# Base depletion in a well-mixed developer puddle

## Problem

A wafer of diameter $D$ = 200 mm carries a positive-tone i-line novolac resist of thickness $h$ = 1.0 µm. A fraction $f$ = 0.50 of the wafer area has been exposed and is to be cleared. The developer is diluted tetramethylammonium hydroxide (TMAH) of normality 0.13 N. It is dispensed once and forms a puddle of depth $H$ = 1.0 mm, where $H$ is defined as the liquid volume divided by the wafer area.

The resist is a model system. Its assumed density is $\rho$ = 1.2 g/cm³ and its assumed resin mass fraction is $w$ = 0.80. The repeat unit of the resin has the mass $m$ = 120 amu and is taken to carry one acidic site, written AH. The rest of the film carries no acidic sites.

The exposed resist dissolves at a rate (thickness per time) that depends on the free hydroxide concentration $c$ through the assumed law

$$R(c)=R_0\left(\frac{c-c_{\mathrm{th}}}{c_0-c_{\mathrm{th}}}\right)^{2}\quad\text{for } c>c_{\mathrm{th}},\qquad R(c)=0\quad\text{for } c\le c_{\mathrm{th}}. \tag{1}$$

Here $c_0$ is the hydroxide concentration of the fresh developer. The assumed rate in fresh developer is $R_0$ = 25 nm/s, and the assumed threshold is $c_{\mathrm{th}}$ = 0.080 mol/L. All results are those of this model.

Use the following premises.

1. The puddle is well mixed, so that $c$ has one value throughout the liquid at each instant.
2. Each TMAH formula unit supplies one free hydroxide ion. There is no other source of hydroxide, and the resist is its sole sink.
3. Each acidic site neutralises one hydroxide ion, $\mathrm{AH+OH^-\rightarrow A^-+H_2O}$, at the moment when the part of the film that holds it dissolves.
4. The exposed areas recede at one common rate and with vertical walls. The unexposed areas do not dissolve.
5. The volume of the puddle is constant.

**Tasks**

(a) Find the concentration $s$ of acidic sites in the film, the amount of sites in the resist to be removed, and the amount of hydroxide dispensed.

(b) Derive the hydroxide concentration as a function of the developed depth $z$, and the fraction $\delta$ by which it has fallen when the film has cleared. Evaluate $\delta$, and compare with a developer of normality 0.26 N.

(c) Derive and evaluate the clearing time. How much resist remains if development is stopped at the time calculated without depletion? At what puddle depth does the film cease to clear?

(d) Tabulate the depletion and the clearing time for $f$ = 0.10, 0.50 and 0.90.

(e) For $f$ = 0.50, the clearing time is to exceed its value without depletion by no more than 5 %. Find the smallest depth of a single puddle that achieves this. Decide whether two successive puddles of the original depth achieve it, if the exchange is instantaneous and complete.

(f) Recalculate $\delta$ with each of two changes, taken separately: (i) the dissolved resist adds its own volume to the puddle; (ii) the neutralisation in the liquid is an equilibrium with the assumed concentration constant $K=[\mathrm{A^-}]/([\mathrm{AH}][\mathrm{OH^-}])$ = 10000 L/mol.

## Solution

### (a) Amounts of acid and base

The molar mass of the repeat unit is $M=N_Am$ = 120 g/mol. A unit volume of film holds the resin mass $w\rho$, and each mole of repeat units brings one mole of sites. Hence

$$s=\frac{w\rho}{M}=\frac{0.80\times 1.2\ \mathrm{g/cm^3}}{120\ \mathrm{g/mol}}=8.00\ \mathrm{mol/L}.$$

This concentration refers to the volume of the solid film, whereas $c$ refers to the volume of the liquid.

The wafer area is $A=\pi D^2/4$ = 314 cm². By premise 4 the volume of resist to be removed is $fAh$ = 15.7 mm³, and it contains

$$n_{\mathrm{sites}}=s\,fAh=0.126\ \mathrm{mmol}.$$

With one hydroxide ion per formula unit, normality and molar concentration are equal, so $c_0$ = 0.13 mol/L. The puddle has the volume $AH$ = 31.4 cm³ and initially contains

$$n_{\mathrm{base}}=c_0AH=4.08\ \mathrm{mmol}.$$

### (b) Hydroxide balance

Measure $z$ downward from the original resist surface, so that $z=0$ at the start and $z=h$ at clearing. When the exposed areas recede by $dz$, a film volume $fA\,dz$ dissolves and releases the amount $sfA\,dz$ of acidic sites. By premise 3 the same amount of hydroxide disappears. By premises 1 and 5 this loss is spread evenly over the fixed volume $AH$, and by premise 2 nothing else changes the hydroxide content. Therefore

$$AH\,dc=-sfA\,dz.$$

The wafer area cancels. Integration from $c=c_0$ at $z=0$ gives

$$c(z)=c_0-\frac{fs}{H}\,z. \tag{2}$$

At clearing the concentration has fallen to $c_f=c(h)$. The absolute drop is $\Delta c=c_0-c_f=fsh/H$, and the fractional drop is

$$\boxed{\delta=\frac{c_0-c_f}{c_0}=\frac{f\,s\,h}{H\,c_0}} \tag{3}$$

The numerator is the amount of sites dissolved per unit wafer area, and the denominator is the amount of base dispensed per unit wafer area. Both have the unit mol/m², so $\delta$ is a pure number. The rate law did not enter the derivation: equation (3) holds under premises 1 to 5 for any rate law under which the film clears. Since $c_f$ cannot be negative, clearing requires $\delta\le 1$.

With both lengths in micrometres,

$$\delta=\frac{0.50\times 8.00\ \mathrm{mol/L}\times 1.0\ \mu\mathrm{m}}{1000\ \mu\mathrm{m}\times 0.13\ \mathrm{mol/L}}=0.0308.$$

This equals the ratio $n_{\mathrm{sites}}/n_{\mathrm{base}}$ of the amounts in part (a). **The base is depleted by 3.08 %.** The absolute drop is $\Delta c$ = 4.00 mmol/L, which leaves $c_f$ = 0.126 mol/L.

The absolute drop does not contain $c_0$. A developer of 0.26 N therefore loses the same 4.00 mmol/L, which is 1.54 % of its initial concentration. Diluting the developer from 0.26 N to 0.13 N thus doubles the fractional depletion.

### (c) Clearing time

The rate (1) depends on the excess of $c$ over the threshold. From equation (2),

$$\frac{c(z)-c_{\mathrm{th}}}{c_0-c_{\mathrm{th}}}=1-\gamma\,\frac{z}{h},\qquad \gamma=\frac{fsh}{H\,(c_0-c_{\mathrm{th}})}=\delta\,\frac{c_0}{c_0-c_{\mathrm{th}}}. \tag{4}$$

The parameter $\gamma$ is thus the fraction of the initial excess that is needed to clear the film. Its value is

$$\gamma=\frac{4.00\ \mathrm{mmol/L}}{50\ \mathrm{mmol/L}}=0.0800,$$

which is 2.60 times $\delta$.

Without depletion the rate would stay at $R_0$, and the film would clear in the time

$$t_0=\frac{h}{R_0}=\frac{1000\ \mathrm{nm}}{25\ \mathrm{nm/s}}=40\ \mathrm{s}.$$

Introduce the relative depth $u=z/h$. The equation of motion of the resist surface, $dz/dt=R(c)$, becomes

$$\frac{du}{dt}=\frac{(1-\gamma u)^2}{t_0},\qquad u(0)=0.$$

Separation of the variables gives, for $\gamma u<1$,

$$t(u)=t_0\int_0^u\frac{du'}{(1-\gamma u')^2}=\frac{t_0}{\gamma}\left(\frac{1}{1-\gamma u}-1\right)=\frac{t_0\,u}{1-\gamma u}. \tag{5}$$

Solving this for the depth yields

$$u(t)=\frac{t}{t_0+\gamma t}. \tag{6}$$

The film clears at $u=1$. For $\gamma<1$, equation (5) gives the clearing time

$$\boxed{t_c=\frac{t_0}{1-\gamma}} \tag{7}$$

and with the data

$$t_c=\frac{40\ \mathrm{s}}{1-0.0800}=43.5\ \mathrm{s}.$$

**The film clears after 43.5 s.** The relative delay is $t_c/t_0-1=\gamma/(1-\gamma)$ = 8.70 %. At the moment of clearing the rate has fallen to $R_0(1-\gamma)^2$ = 21.2 nm/s.

If development is stopped at $t=t_0$, equation (6) gives $u=1/(1+\gamma)$. The thickness left in the exposed areas is then

$$h_{\mathrm{res}}=h\left(1-\frac{1}{1+\gamma}\right)=\frac{\gamma h}{1+\gamma}=74.1\ \mathrm{nm}.$$

Equation (6) also shows that $u$ stays below $1/\gamma$ at every finite time and tends to that value as $t\to\infty$. For $\gamma\ge1$ the film therefore does not clear in a finite time. By equation (4) this happens for puddle depths at or below

$$H_{\mathrm{stall}}=\frac{fsh}{c_0-c_{\mathrm{th}}}=80.0\ \mu\mathrm{m}.$$

The stoichiometric condition $\delta\le1$ alone would allow depths down to $fsh/c_0$ = 30.8 µm. The kinetic condition is the stricter one, because dissolution stops at $c_{\mathrm{th}}$ while base is still present.

### (d) Dependence on the cleared area

Both $\delta$ and $\gamma$ are proportional to $f$. Equations (3), (4) and (7) give the following values at $H$ = 1.0 mm.

| $f$ | $\delta$ (%) | $c_f$ (mol/L) | $\gamma$ | $t_c$ (s) |
|---|---|---|---|---|
| 0.10 | 0.615 | 0.1292 | 0.0160 | 40.7 |
| 0.50 | 3.08 | 0.1260 | 0.0800 | 43.5 |
| 0.90 | 5.54 | 0.1228 | 0.144 | 46.7 |

The clearing times of the first and last rows differ by 6.08 s, although film, rate law and developer are the same. In a well-mixed puddle all openings draw on one supply of base. The clearing time of any one opening therefore depends on the cleared fraction of the whole wafer, and it does not depend on how that area is arranged.

### (e) Meeting the tolerance

**One deeper puddle.** Let $p$ = 5 % be the permitted relative delay. By equation (7), the requirement $t_c\le(1+p)\,t_0$ is equivalent to

$$\gamma\le\frac{p}{1+p}=0.0476.$$

Equation (4) can be written as $\gamma=H_{\mathrm{stall}}/H$, so the depth must be at least

$$H_{\min}=\frac{1+p}{p}\,\frac{fsh}{c_0-c_{\mathrm{th}}}=\frac{80.0\ \mu\mathrm{m}}{0.0476}=1.68\ \mathrm{mm}.$$

**A single puddle must be at least 1.68 mm deep**, which corresponds to 52.8 cm³ of developer.

**Two puddles.** Let the first puddle remove the thickness $ah$ and the second the remainder $(1-a)h$, with $0\le a\le1$. Each starts at the concentration $c_0$, so equation (5) applies to each with the original value of $\gamma$. The total time is

$$T(a)=t_0\left[\frac{a}{1-\gamma a}+\frac{1-a}{1-\gamma(1-a)}\right].$$

The function $u/(1-\gamma u)$ has the second derivative $2\gamma/(1-\gamma u)^3$, which is positive for $0\le u\le1$ and $0<\gamma<1$. Hence $T(a)$ is strictly convex. It is also unchanged when $a$ is replaced by $1-a$, so its minimum lies at $a=1/2$:

$$T_{\min}=\frac{t_0}{1-\gamma/2}=41.7\ \mathrm{s}.$$

The best moment for the exchange is after 20.8 s. The relative delay is then 4.17 %, which is below the permitted 5 %, so **two puddles meet the tolerance**.

Since $\gamma$ is proportional to $1/H$, the time $T_{\min}$ equals the clearing time under a single puddle of depth $2H$. The two puddles together use 62.8 cm³ of developer, more than the single puddle of depth $H_{\min}$.

How deep must the puddle be to meet the tolerance as the cleared fraction changes? The plot shows the relative delay against $H$ at $h$ = 1.0 µm and $c_0$ = 0.13 mol/L: for a single puddle it falls to the permitted 5 % at 0.336 mm for $f$ = 0.10, at 1.68 mm for $f$ = 0.50 and at 3.02 mm for $f$ = 0.90. The curve for two puddles, each of depth $H$ and exchanged at the best moment, reaches the tolerance for $f$ = 0.50 at half the single-puddle depth, 0.840 mm, which is below the original 1.0 mm.

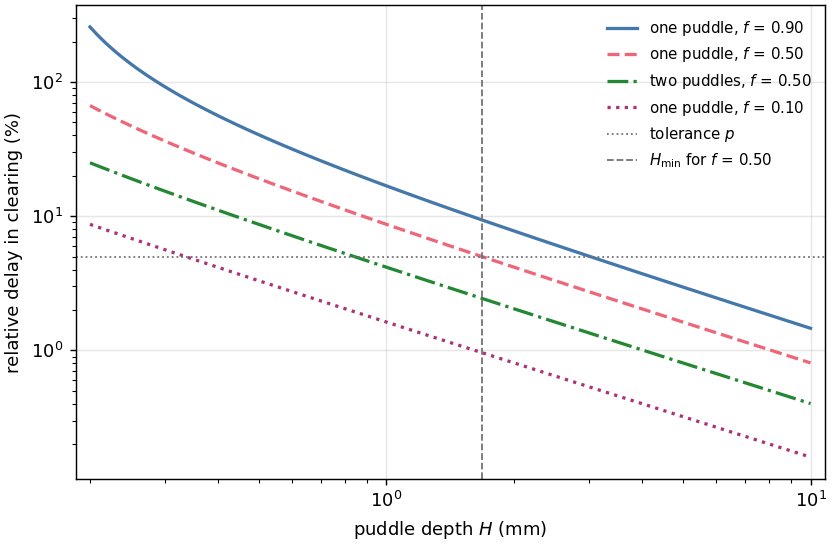

### (f) Changing two premises

**(i) Added volume.** At clearing, the hydroxide left per unit wafer area is still $Hc_0-fsh$, but the liquid volume per unit area is now $H+fh$. With $\varepsilon=fh/H$ = 0.0500 %, the final concentration is

$$c_f'=\frac{Hc_0-fsh}{H+fh}=c_0\,\frac{1-\delta}{1+\varepsilon}.$$

The fractional drop becomes

$$\delta_V=1-\frac{c_f'}{c_0}=\frac{\delta+\varepsilon}{1+\varepsilon}=3.125\ \%,$$

compared with $\delta$ = 3.077 %. Equation (3) gives $\varepsilon=\delta c_0/s$, so the relative change is

$$\frac{\delta_V-\delta}{\delta}=\frac{c_0}{s}\,\frac{1-\delta}{1+\varepsilon}=1.57\ \%.$$

For $0<\delta<1$ this change is positive and smaller than $c_0/s$ = 1.63 %, whatever the puddle depth and the cleared fraction.

**(ii) Incomplete neutralisation.** At clearing, the total concentration of dissolved sites, ionised or not, is $S=fsh/H$ = 4.00 mmol/L. Let $x=[\mathrm{A^-}]$. Each ionised site has consumed one hydroxide ion, so $[\mathrm{AH}]=S-x$ and $[\mathrm{OH^-}]=c_0-x$. The equilibrium condition is

$$x=K\,(S-x)(c_0-x). \tag{8}$$

With $b=S+c_0+1/K$ this reads $x^2-bx+Sc_0=0$. The left side of the quadratic is positive at $x=0$ and equals $-S/K$ at $x=S$. The root in the physical range $0<x<S$ is therefore the smaller one,

$$x=\frac{b-\sqrt{b^2-4Sc_0}}{2}=3.997\ \mathrm{mmol/L},$$

and the fractional drop is

$$\delta_K=\frac{x}{c_0}=3.074\ \%.$$

The relative change from equation (3) equals the fraction of sites left un-ionised. By equation (8),

$$\frac{\delta-\delta_K}{\delta}=\frac{S-x}{S}=\frac{1}{1+K(c_0-x)}=0.0793\ \%.$$

Thus the added volume raises the depletion from 3.077 % to **3.125 %**, and the incomplete neutralisation lowers it to **3.074 %**.